\section*{Question: effective radius for diffusion with an exponential sink}

I model electron transfer in a thick amorphous oxide. A mobile neutral defect carries an electron and diffuses with coefficient $D$. A fixed neutral trap takes the electron by tunnelling, at a rate that depends on the distance $r$ between the two centres:
\begin{equation}
w(r)=w_0\,e^{-\beta(r-s)},\qquad r\ge s .
\label{sink}
\end{equation}
The defect cannot come closer than $s$, where it is reflected. My notes give the steady rate constant as $k=4\pi DR$ with
\begin{equation}
R=s+\frac{2}{\beta}\left[\gamma+\ln\frac{x}{2}+\frac{K_0(x)-yK_1(x)}{I_0(x)+yI_1(x)}\right],
\label{result}
\end{equation}
\begin{equation}
x=\frac{2}{\beta}\sqrt{\frac{w_0}{D}},\qquad y=\frac{\beta s x}{2},
\label{xy}
\end{equation}
where $\gamma$ is Euler's constant and $I_\nu$, $K_\nu$ are modified Bessel functions. For slow diffusion they give
\begin{equation}
R\simeq s+\frac{1}{\beta}\ln\frac{e^{2\gamma}w_0}{\beta^2D}.
\label{slow}
\end{equation}

I want to compare the same pair in three model oxides that differ in $D$ alone. Can \eqref{result} be derived in two independent ways, and what does each assume? And how can $R$ be larger than $s$ in one oxide and smaller in another?

\section*{Answer}

\subsection*{The boundary-value problem}

Let the traps be so dilute that each can be treated alone in an unbounded, isotropic medium. Let $n(r)$ be the steady density of electron-carrying defects around an empty trap, divided by its value far away. With irreversible transfer and no force between the neutral partners,
\begin{equation}
\frac{D}{r^2}\frac{d}{dr}\left(r^2\frac{dn}{dr}\right)=w(r)\,n,\qquad n'(s)=0,\qquad n(\infty)=1 .
\label{bvp}
\end{equation}
The rate constant is the total reaction rate per trap at unit far density. Integrating \eqref{bvp} turns it into a flux:
\begin{equation}
k=4\pi\int_s^\infty w\,n\,r^2\,dr=4\pi D\lim_{r\to\infty}r^2n'(r).
\label{k}
\end{equation}

Put $\rho=r-s$ and $u=rn$. Primes on $u$ denote $d/d\rho$. Then
\begin{equation}
u''=\frac{w_0}{D}e^{-\beta\rho}u,\qquad u(0)=sc,\qquad u'(0)=c,
\label{u}
\end{equation}
where $c=n(s)$ is the unknown contact density. The second condition follows from $u'=n+rn'$ with $n'(s)=0$.

Far out, $u$ grows linearly while the sink decays exponentially. So $u$ approaches a straight line, with slope 1 because $n\to1$, and the difference decays exponentially up to a factor linear in $r$. Since $r^2n'=ru'-u$, equation \eqref{k} identifies the intercept:
\begin{equation}
u\to r-R,\qquad k=4\pi DR .
\label{asym}
\end{equation}
Both derivations have to find this $R$.

\subsection*{Derivation 1: solve the differential equation}

Use the variable $z=x\,e^{-\beta\rho/2}$, which runs from $x$ at contact to 0 at infinity. Because $d/d\rho=-(\beta/2)\,z\,d/dz$ and $w_0e^{-\beta\rho}/D=\beta^2z^2/4$, equation \eqref{u} becomes
\begin{equation}
z\frac{d}{dz}\left(z\frac{du}{dz}\right)=z^2u,\qquad u=A\,I_0(z)+B\,K_0(z).
\end{equation}

\textbf{Far condition.} As $z\to0$, $I_0\to1$ and $K_0\to-\ln(z/2)-\gamma$. Hence
\begin{equation}
u\to A+B\left[\frac{\beta(r-s)}{2}-\ln\frac{x}{2}-\gamma\right].
\end{equation}
Comparison with \eqref{asym} gives $B=2/\beta$ from the slope, and from the constant term
\begin{equation}
R=s+\frac{2}{\beta}\left[\gamma+\ln\frac{x}{2}\right]-A .
\label{RA}
\end{equation}

\textbf{Contact condition.} Reflection means $s\,u'(0)=u(0)$. With $I_0'=I_1$ and $K_0'=-K_1$,
\begin{equation}
-y\left[A I_1(x)-B K_1(x)\right]=A I_0(x)+B K_0(x),
\end{equation}
so that
\begin{equation}
A=\frac{2}{\beta}\,\frac{yK_1(x)-K_0(x)}{I_0(x)+yI_1(x)} .
\end{equation}
Inserting $A$ in \eqref{RA} gives \eqref{result}.

\subsection*{Derivation 2: a recursion for exponential moments}

This route never solves for $u(\rho)$. Define, for $p>0$,
\begin{equation}
F(p)=p^2\beta^2\int_0^\infty e^{-p\beta\rho}\,u(\rho)\,d\rho .
\end{equation}
By \eqref{asym}, $u=\rho+s-R$ plus a remainder that decays exponentially and whose moment stays finite as $p\to0$. Therefore
\begin{equation}
F(p)=1+p\beta(s-R)+O(p^2),
\label{F0}
\end{equation}
and $R$ can be read from the slope of $F$ at $p=0$.

\textbf{Recursion.} Multiply \eqref{u} by $e^{-p\beta\rho}$ and integrate by parts twice. The sink shifts $p$ to $p+1$. With $q=w_0/(\beta^2D)=x^2/4$ and $\sigma=\beta s$,
\begin{equation}
F(p)=c\,(1+p\sigma)+\frac{q}{(p+1)^2}F(p+1).
\end{equation}
Iteration gives
\begin{equation}
F(p)=c\sum_{j=0}^{\infty}\frac{q^j\,[1+(p+j)\sigma]}{[(p+1)(p+2)\cdots(p+j)]^2},
\label{Fseries}
\end{equation}
where the empty product at $j=0$ is 1. The remainder after $N$ steps vanishes as $N\to\infty$: $F(p+N)$ grows no faster than $(p+N)^2$, while it is multiplied by $q^N$ and divided by the square of a product of $N$ growing factors.

\textbf{Value at $p=0$.} Since $I_0(x)=\sum_j q^j/(j!)^2$ and $q\,d/dq=(x/2)\,d/dx$, the condition $F(0)=1$ yields the contact density:
\begin{equation}
1=c\sum_{j=0}^\infty\frac{q^j(1+j\sigma)}{(j!)^2}=c\,[I_0(x)+yI_1(x)].
\label{c}
\end{equation}

\textbf{Slope at $p=0$.} Let $H_j=1+1/2+\dots+1/j$ and $H_0=0$. Differentiating \eqref{Fseries} and comparing with \eqref{F0},
\begin{equation}
\beta(s-R)=c\sum_{j=0}^\infty\frac{q^j}{(j!)^2}\left[\sigma-2H_j(1+j\sigma)\right].
\end{equation}
Write $\beta s=\sigma$ as $\sigma$ times \eqref{c} and subtract:
\begin{equation}
\beta R=c\sum_{j=1}^\infty\frac{q^j}{(j!)^2}\left[j\sigma^2+2H_j(1+j\sigma)\right].
\label{Rseries}
\end{equation}

\textbf{Summation.} The power series of $K_0$ states
\begin{equation}
\sum_{j=0}^\infty\frac{H_jq^j}{(j!)^2}=K_0(x)+\Lambda I_0(x),\qquad \Lambda=\gamma+\ln\frac{x}{2}.
\end{equation}
Applying $(x/2)\,d/dx$ to both sides gives
\begin{equation}
\sum_{j=0}^\infty\frac{jH_jq^j}{(j!)^2}=\frac{x}{2}\left[\Lambda I_1(x)-K_1(x)\right]+\frac{I_0(x)}{2}.
\end{equation}
The first part of \eqref{Rseries} sums to $c\,\sigma yI_1$. Together with the term $c\,\sigma I_0$ from the second part it makes $\sigma$, by \eqref{c}. What remains is
\begin{equation}
\beta R=\sigma+2\left[\Lambda+\frac{K_0(x)-yK_1(x)}{I_0(x)+yI_1(x)}\right],
\end{equation}
which is \eqref{result} again.

\subsection*{The two limits}

\textbf{Slow diffusion.} Let $D\to0$ at fixed $w_0$, $\beta$ and $s$, so $x\to\infty$. The magnitude of the Bessel fraction in \eqref{result} is at most the larger of $K_0/I_0$ and $K_1/I_1$, and both tend to zero. The logarithm remains, and $x^2/4=w_0/(\beta^2D)$ turns it into \eqref{slow}.

\textbf{Fast diffusion.} As $D\to\infty$, $q\to0$ and the $j=1$ term of \eqref{Rseries} leads:
\begin{equation}
k\to k_0=4\pi w_0\left(\frac{s^2}{\beta}+\frac{2s}{\beta^2}+\frac{2}{\beta^3}\right)=4\pi\int_s^\infty w\,r^2\,dr .
\end{equation}
This is the rate for an undepleted density $n=1$.

\subsection*{Your three oxides}

Take assumed model parameters $s=$ 0.5 nm, $\beta=$ 10 nm$^{-1}$ and $w_0=$ 100 ms$^{-1}$, with the three assumed values of $D$ in the first column.

\begin{center}
\begin{tabular}{ccccc}
$D$ (nm$^2$/ms) & $x$ & $R$ from \eqref{result} (nm) & $R$ from \eqref{slow} (nm) & $k$ (nm$^3$/ms)\\
\hline
100 & 0.200 & 0.0351 & 0.155 & 44.1\\
1 & 2.00 & 0.604 & 0.615 & 7.59\\
0.01 & 20.0 & 1.08 & 1.08 & 0.135
\end{tabular}
\end{center}

In the first oxide $R<s$. Diffusion refills the region near the trap, the contact density is $c=$ 0.943, and $k$ lies just below $k_0=$ 46.5 nm$^3$/ms. A small $R$ here expresses a small ratio of reaction rate to $D$.

In the second oxide $c$ has dropped to 0.0977, and $R>s$: defects react at a distance before they reach contact. In the third, \eqref{slow} reproduces the full formula to the digits shown. In that limit each tenfold reduction of $D$ adds $(\ln 10)/\beta=$ 0.230 nm to $R$. The rate constant still falls along the table, because the growth of $R$ does not make up for the loss in $D$.

The full formula \eqref{result} is compared with its slow-diffusion form \eqref{slow} as $D$ varies over the range of the three oxides, with $s=$ 0.5 nm, $\beta=$ 10 nm$^{-1}$ and $w_0=$ 100 ms$^{-1}$ held fixed. The two curves merge at small $D$, while at the largest $D$ shown the full result lies clearly below the slow-diffusion form. The full curve crosses the contact distance $s$ between the values of $D$ of the second and the first oxide.

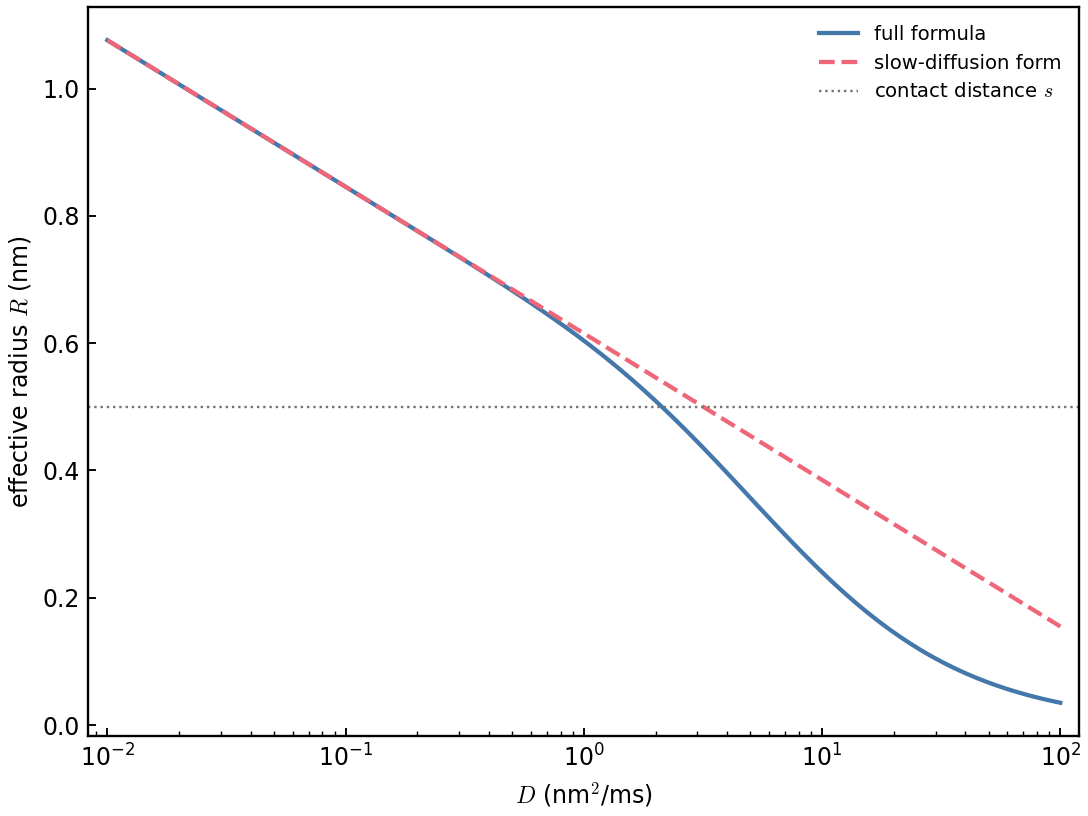

\subsection*{What each route assumes}

\textbf{Both routes} rest on \eqref{bvp}: isolated traps, a steady state, constant $D$, no force between the partners, irreversible transfer, and reflection at $s$. Both also need the sink to be exponential at all $r\ge s$. Neither needs slow diffusion, which enters in \eqref{slow} alone.

\textbf{Derivation 1} uses the exponential form to map the problem onto Bessel's modified equation. It then needs the general solution of that equation and the behaviour of $K_0$ at small argument.

\textbf{Derivation 2} uses the exponential form to turn the sink into a shift of $p$. It needs the moments to exist for $p>0$, the remainder of the iteration to vanish, and the series to be differentiable term by term at $p=0$; the squared factorials in the denominators secure the last two. Bessel functions enter through their power series, as names for the sums.